Travel time of sound in water with a constant velocity gradient

PROBLEM

Model deep isothermal water as a fluid at rest and of uniform density, lying between a surface at z = 0 and a flat bottom at z = D. The depth z is measured downward. The sound speed is

c(z) = c₀ + g z,

where g > 0 is the velocity gradient. The assumed parameters of the model are c₀ = 1500 m/s, g = 0.017 s⁻¹ and D = 4000 m, and all numerical results belong to this model.

A point source at depth z₁ = 1000 m emits a pulse at time t = 0. A receiver sits at depth z₂ = 1500 m, at a horizontal distance X = 20 km from the source. Work in the ray approximation and consider the direct ray, which touches neither the surface nor the bottom.

(a) Solve the Charpit equations of the eikonal equation and find the shape of the rays.
(b) Express the travel time through the straight-line distance R and the sound speeds at the two ends.
(c) Find the ray that reaches the receiver, its greatest depth and its travel time.
(d) Show that no other path is faster, and compare with the straight path.
(e) Find the limiting horizontal distance for a direct ray between these two depths.

SOLUTION

(a) Characteristics

The sound pressure ψ obeys ∇²ψ − (1/c²) ∂²ψ/∂t² = 0 away from the source. Insert ψ = A exp[iω(T − t)], with amplitude A and travel time T depending on position. The ray approximation sets the coefficient of the highest power of the angular frequency, ω², to zero. This gives the eikonal equation

|∇T|² = 1/c(z)².

The problem is symmetric about the vertical through the source, so T depends on z and on the horizontal distance x from that vertical. Define the horizontal slowness p = ∂T/∂x and the vertical slowness q = ∂T/∂z, both in s/m. The eikonal equation becomes

F(x, z, T, p, q) = ½ [p² + q² − 1/c(z)²] = 0.

Charpit's equations for a first-order equation F = 0 describe its characteristics in terms of a parameter σ, here in m²/s:

dx/dσ = ∂F/∂p = p
dz/dσ = ∂F/∂q = q
dT/dσ = p ∂F/∂p + q ∂F/∂q = 1/c²
dp/dσ = −∂F/∂x − p ∂F/∂T = 0
dq/dσ = −∂F/∂z − q ∂F/∂T = −g/c³

The fourth equation says that p is conserved along each ray. The first two give the element of arc length, ds = dσ/c, and the third then reads dT = ds/c.

Take p > 0; the vertical ray, p = 0, is treated in (d). Let θ be the angle of the ray below the horizontal, with −π/2 < θ < π/2. The condition F = 0 is met by

p = (cos θ)/c,  q = (sin θ)/c = p tan θ.

Substituting q = p tan θ in the fifth equation gives (p/cos²θ) dθ/dσ = −g/c³. With cos θ = p c and dσ = c ds, this becomes

dθ/ds = −p g.

The curvature is constant, so the ray is a circular arc that bends upward, with radius

a = 1/(p g).

To locate the centre, introduce the shifted depth u = z + c₀/g, for which c = g u. The relation cos θ = p c gives u, and integrating dx = cos θ ds = −a cos θ dθ gives x:

u = a cos θ,  x = b − a sin θ.  (1)

Here b is a constant of integration. Hence (x − b)² + u² = a². The centre lies at x = b on the level u = 0, that is at z = −c₀/g, where the linear law continued above the surface would give zero speed.

(b) Travel time

Label the source by 1 and the receiver by 2. On the arc, ds = −a dθ and c = g a cos θ, so dT = −dθ/(g cos θ). Since artanh(sin θ) has the derivative 1/cos θ, integration from θ₁ to θ₂ with T = 0 at the source gives

g T = artanh(sin θ₁) − artanh(sin θ₂).  (2)

For w = artanh(sin θ) we have cosh w = 1/cos θ and sinh w = tan θ. The subtraction formula for cosh therefore turns (2) into

cosh(gT) = (1 − sin θ₁ sin θ₂)/(cos θ₁ cos θ₂)
= 1 + [1 − cos(θ₁ − θ₂)]/(cos θ₁ cos θ₂).

The straight line from source to receiver is a chord subtending the angle θ₁ − θ₂, so R² = 2a² [1 − cos(θ₁ − θ₂)]. The speeds at the ends, c₁ = c(z₁) and c₂ = c(z₂), satisfy c₁c₂ = g²a² cos θ₁ cos θ₂. The radius cancels when both are substituted, leaving

T = (1/g) arccosh[1 + g²R²/(2c₁c₂)].  (3)

The product gR is a speed, so the argument is a pure number, and the factor 1/g carries the unit of time. Equation (3) holds in the ray approximation for a medium at rest with linear c(z) and g > 0, provided the arc stays in the water.

The identity cosh y = 1 + 2 sinh²(y/2) gives the equivalent form T = (2/g) arsinh[gR/(2√(c₁c₂))]. As g → 0 this tends to R/c₀, the travel time in a uniform medium.

(c) The ray to the receiver

The centres lie a height c₀/g = 88.235 km above the surface. At the two ends,

u₁ = 89.235 km,  c₁ = 1517.0 m/s,
u₂ = 89.735 km,  c₂ = 1525.5 m/s.

Both ends lie on the circle, so b² + u₁² = (X − b)² + u₂² = a². The first equality is linear in b and fixes a single arc:

b = (X² + u₂² − u₁²)/(2X) = 12.237 km,
a = √(b² + u₁²) = 90.070 km,
p = 1/(g a) = 0.6531 s/km.

From (1), sin θ₁ = b/a and sin θ₂ = (b − X)/a. The ray leaves the source 7.81° below the horizontal and reaches the receiver travelling upward, at 4.94° above the horizontal.

Since 0 < b < X, the lowest point of the circle, θ = 0, lies between source and receiver. Its depth is

a − c₀/g = 1835 m,

which is less than D. The ray descends to this point and then rises to the receiver, so it touches neither boundary and is a direct ray.

For the travel time we need

R = √[X² + (z₂ − z₁)²] = 20.006 km,
g²R²/(2c₁c₂) = 0.024992.

Equation (3) then gives gT = 0.22311, and

T = 13.124 s.

(d) The ray is the fastest path

Regard (3) as a function of the end point (x, z), with R² = x² + (u − u₁)². Then

W = cosh(gT) = (x² + u² + u₁²)/(2u u₁),
∂W/∂x = x/(u u₁),
∂W/∂z = (u² − u₁² − x²)/(2u²u₁).

Squaring and adding gives |∇W|² = (W² − 1)/u². Because ∇W = g sinh(gT) ∇T and sinh²(gT) = W² − 1, it follows that |∇T| = 1/(g u) = 1/c at every point other than the source. This includes the vertical x = 0, where (3) reduces to T = |ln(c₂/c₁)|/g, the integral of ds/c along the vertical ray.

For any path in the water from source to receiver,

T = ∫ ∇T · dr ≤ ∫ |∇T| ds = ∫ ds/c.

The right side is the time needed to follow that path at the local sound speed, so no path is faster than the direct ray.

Along the straight path, c changes linearly with distance from c₁ to c₂. Its time is

T(straight) = R ln(c₂/c₁)/(c₂ − c₁) = 13.151 s.

The arc has length a(θ₁ − θ₂) = 20.048 km, with the angles in radians. It is 41 m longer than the chord, yet it takes 27 ms less, because it runs below the chord, through water of higher sound speed.

(e) Limiting distance

Keep both depths fixed and vary X. By the formula for b, the lowest point lies between the ends when X > √(u₂² − u₁²) = 9.46 km. At shorter distances the ray descends all the way to the receiver and cannot meet the bottom. At longer distances, the horizontal runs on the two sides of the lowest point add up to

X = √(a² − u₁²) + √(a² − u₂²).

This increases with a, so a more distant receiver is reached by a deeper ray. The ray grazes the bottom when a = D + c₀/g = 92.235 km, which gives

X(max) = 44.7 km.

Equation (3) gives a travel time of 29.06 s for this grazing ray. Beyond X(max) the arc joining source and receiver would pass below the bottom, and the model has no direct ray between them.

The plot below shows three direct rays from z₁ = 1000 m to z₂ = 1500 m, drawn as height −z against x/X, so that they share their end points and the circular arcs appear vertically stretched. All run below the straight path, and they sink deeper as X grows. At X = 9.46 km the ray arrives horizontally, at X = 20 km it turns at a depth of 1835 m, and at X(max) = 44.7 km it grazes the bottom at D = 4000 m.

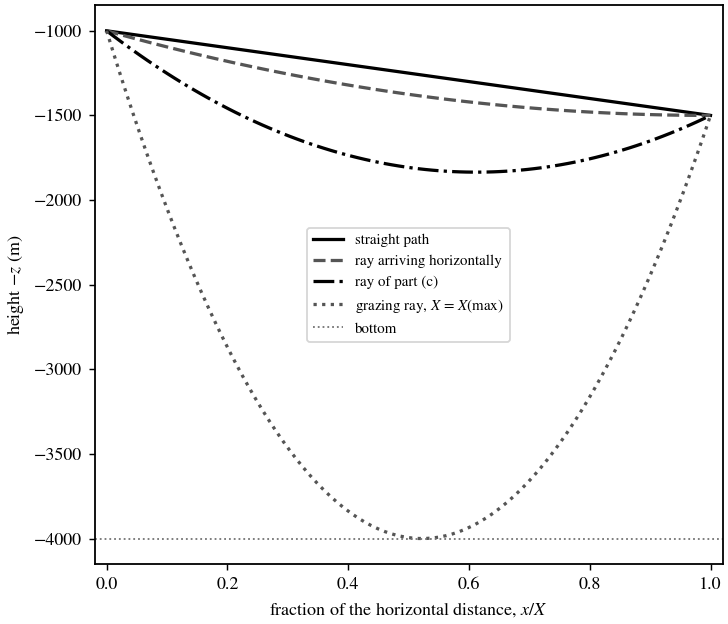

